# Pinhole fraction of an electroless film grown from random catalyst sites

## Statement

Catalytic nuclei are scattered at random, with mean areal density $N$, over a flat insulating substrate. Each one grows a metal hemisphere of radius $R$. The expected fraction of the substrate left bare is

$$
p(R)=e^{-\pi N R^2}. \tag{1}
$$

To bring the bare fraction down to a target $f$, with $0<f<1$, the hemispheres must reach the radius

$$
R_f=\sqrt{\frac{\ln(1/f)}{\pi N}} . \tag{2}
$$

The mean film thickness, defined as metal volume per unit substrate area, is then

$$
\bar h_f=\frac{x_f-D(x_f)}{\sqrt{\pi N}},\qquad x_f=\sqrt{\ln(1/f)},\qquad D(x)=e^{-x^2}\int_0^x e^{u^2}\,du . \tag{3}
$$

In a window of area $A$, the bare fraction fluctuates from sample to sample about $f$ with a relative standard deviation $\delta$ that obeys

$$
\delta\le\sqrt{\frac{4(1-f)\ln(1/f)}{N A f}} . \tag{4}
$$

## Premises

1. **Random sites.** The nuclei are points of a homogeneous Poisson pattern. It is obtained by placing $n$ points independently and uniformly on an area $S=n/N$, and letting $n\to\infty$ at fixed $N$ so that the area fills the plane.
2. **Equal growth.** All nuclei start at the same instant and grow at the same radial rate, so one radius $R$ describes them all.
3. **Union of hemispheres.** The metal occupies every point above the substrate that lies within distance $R$ of at least one nucleus. Where two hemispheres meet, the shared volume is counted once.

A substrate point is called bare if no nucleus lies within distance $R$ of it. "Pinhole fraction" means the bare area divided by the total area.

## Proof of the bare fraction

**Step 1: probability that a region is empty.** Let $B$ be a fixed bounded region of area $|B|$. One point placed uniformly on $S$ misses $B$ with probability $1-|B|/S=1-N|B|/n$. The $n$ placements are independent, so all of them miss with probability

$$
\left(1-\frac{N|B|}{n}\right)^n=\exp\!\left[n\ln\!\left(1-\frac{N|B|}{n}\right)\right].
$$

Since $\ln(1-u)=-u+O(u^2)$ for small $u$, the exponent tends to $-N|B|$. Hence

$$
P(B\text{ empty})=e^{-N|B|}. \tag{5}
$$

The shape of $B$ does not enter.

**Step 2: one substrate point.** The hemisphere of a nucleus meets the substrate in a disc of radius $R$. A point $\mathbf x$ is therefore bare exactly when the disc of radius $R$ centred on $\mathbf x$ contains no nucleus. That disc has area $\pi R^2$, and (5) gives the probability $e^{-\pi N R^2}$.

**Step 3: from probability to area fraction.** Let $\chi(\mathbf x)=1$ if $\mathbf x$ is bare and $0$ otherwise. The bare fraction of a window $W$ of area $A$ is

$$
\varphi=\frac1A\int_W\chi(\mathbf x)\,d^2x .
$$

Taking the expectation inside the integral gives

$$
\langle\varphi\rangle=\frac1A\int_W P(\mathbf x\text{ bare})\,d^2x=e^{-\pi N R^2},
$$

because the probability is the same at every point. This proves (1).

Overlap is already included. The discs have a summed area $\pi N R^2$ per unit substrate area, but they cover the fraction $1-e^{-\pi N R^2}$, which is smaller because regions shared by several discs count once.

**Step 4: inversion.** The function $p(R)$ falls strictly from 1 at $R=0$ towards 0 as $R\to\infty$, so $p(R)=f$ has one positive solution. Taking logarithms gives $\pi N R^2=\ln(1/f)$, and the positive root is (2).

## Proof of the mean thickness

Consider the point at height $z$ above $\mathbf x$, with $0<z<R$. A nucleus at lateral distance $\rho$ from $\mathbf x$ is at distance $\sqrt{\rho^2+z^2}$ from it. The point is free of metal exactly when no nucleus has $\rho\le\sqrt{R^2-z^2}$. By (5), the local film height $H$ satisfies

$$
P(H>z)=1-e^{-\pi N(R^2-z^2)} .
$$

A hemisphere contains every point vertically below its surface, down to the substrate, so $H$ is also the volume of metal per unit area at $\mathbf x$. The mean of a non-negative quantity is the integral of $P(H>z)$ over $z$:

$$
\bar h=\int_0^R\left[1-e^{-\pi N(R^2-z^2)}\right]dz
=R-e^{-\pi N R^2}\int_0^R e^{\pi N z^2}\,dz .
$$

The substitution $u=\sqrt{\pi N}\,z$ turns this into

$$
\bar h=R-\frac{D(\sqrt{\pi N}\,R)}{\sqrt{\pi N}} .
$$

At $R=R_f$ the argument is $\sqrt{\pi N}\,R_f=x_f$, which gives (3).

The limit of small $\pi N R^2$ confirms the prefactor. To leading order the bracket in the integral is $\pi N(R^2-z^2)$, so $\bar h\to\tfrac23\pi N R^3$. This is the volume of one hemisphere times the number of nuclei per unit area.

## Proof of the fluctuation bound

Set $R=R_f$. Two points a distance $s$ apart are both bare when the union of their two discs is empty. If $U(s)$ is the area of that union, the covariance of $\chi$ at the two points is

$$
C(s)=e^{-N U(s)}-f^2 .
$$

Two facts bound it:

- For $s\ge 2R_f$ the discs share no area, so $U=2\pi R_f^2$ and $C=0$.
- For $s<2R_f$ the union is at least as large as one disc, so $e^{-NU}\le f$ and $C\le f-f^2$.

The variance of $\varphi$ is the double integral of $C$ over the window, divided by $A^2$. For each $\mathbf x$, the second point contributes from within a disc of area $\pi(2R_f)^2$ at most. Therefore

$$
\operatorname{Var}\varphi\le\frac{4\pi R_f^2\,f(1-f)}{A}
=\frac{4 f(1-f)\ln(1/f)}{N A}.
$$

Dividing by $f^2$ and taking the square root gives (4). At fixed $f$ and $N$ the bound vanishes as $A\to\infty$, so the bare fraction of one large sample converges in mean square to the expected value.

## Consequences

**Density.** At fixed $f$, $R_f\propto N^{-1/2}$. Four times as many nuclei halve the required radius. Equation (3) shows that the mean thickness scales in the same way.

**Target.** Replacing $f$ by $f^2$ doubles the logarithm and raises $R_f$ by the factor $\sqrt2$.

**Lost nuclei.** If a fraction of the nuclei is inactive at random, so that the active density is $qN$ with $0<q<1$, growth to the same $R_f$ leaves the bare fraction $e^{-\pi qN R_f^2}=f^{\,q}$, which is larger than $f$.

**Cost of randomness.** Put the same density on a square lattice of spacing $a=N^{-1/2}$. Within a cell, the coordinate offsets to the nearest corner are each at most $a/2$, so no point is farther than $a/\sqrt2$ from a nucleus, and the cell centre is at that distance. The lattice film closes at

$$
R_{\rm sq}=\frac{1}{\sqrt{2N}} .
$$

At this radius the random pattern still has the expected bare fraction $e^{-\pi/2}$, or 0.208. The ratio of the two radii is $R_f/R_{\rm sq}=\sqrt{2\ln(1/f)/\pi}$.

## Numerical illustration: ionic palladium on glass

The model system is a flat glass surface activated with ionic palladium. Each palladium nucleus formed from the activator is taken as one catalytic site, and the sites and their growth follow the three premises. The given site density is $N$ = 10¹⁰ cm⁻², and the target bare fraction is $f$ = 10⁻⁴.

1. The logarithm is $\ln(1/f)$ = 9.21.
2. Equation (2) gives the required hemisphere radius, $R_f$ = 171 nm.
3. Equation (3) gives the mean film thickness at that radius, $\bar h_f$ = 161 nm.
4. A square lattice of the same density would close at $R_{\rm sq}$ = 70.7 nm. The random pattern therefore needs a radius 2.42 times as large.
5. In a window of 1 mm², equation (4) limits the relative standard deviation of the bare fraction to at most 6.1 %.
6. If half of the nuclei were inactive at random, growth to the same $R_f$ would leave a bare fraction of 0.0100, which is $f^{1/2}$.

The plot below shows the expected bare fraction from equation (1) against the hemisphere radius, for the site density $N$ = 10¹⁰ cm⁻² and for the same pattern with half of its nuclei inactive at random. At $R_{\rm sq}$, where the square lattice of density $N$ closes, the random film with all nuclei active still has a bare fraction of 0.208, and it reaches the target only at $R_f$. With half of the nuclei inactive, the curve is still well above the target at that radius.

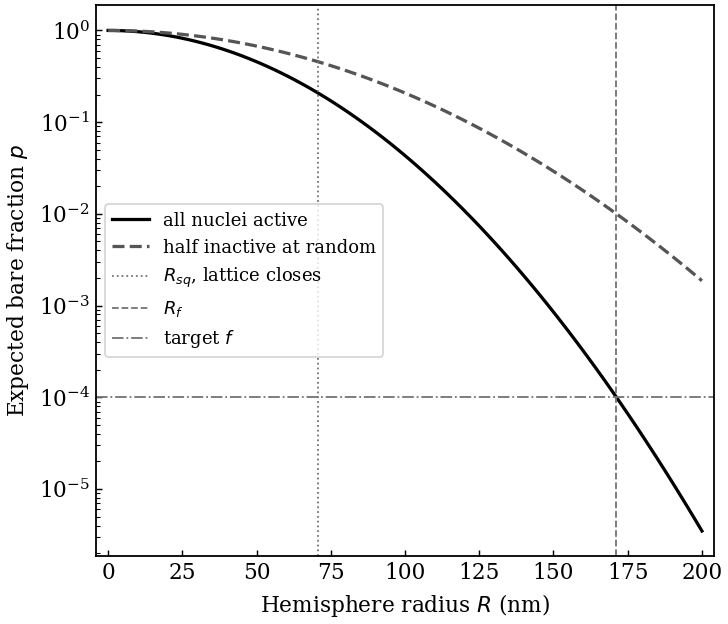

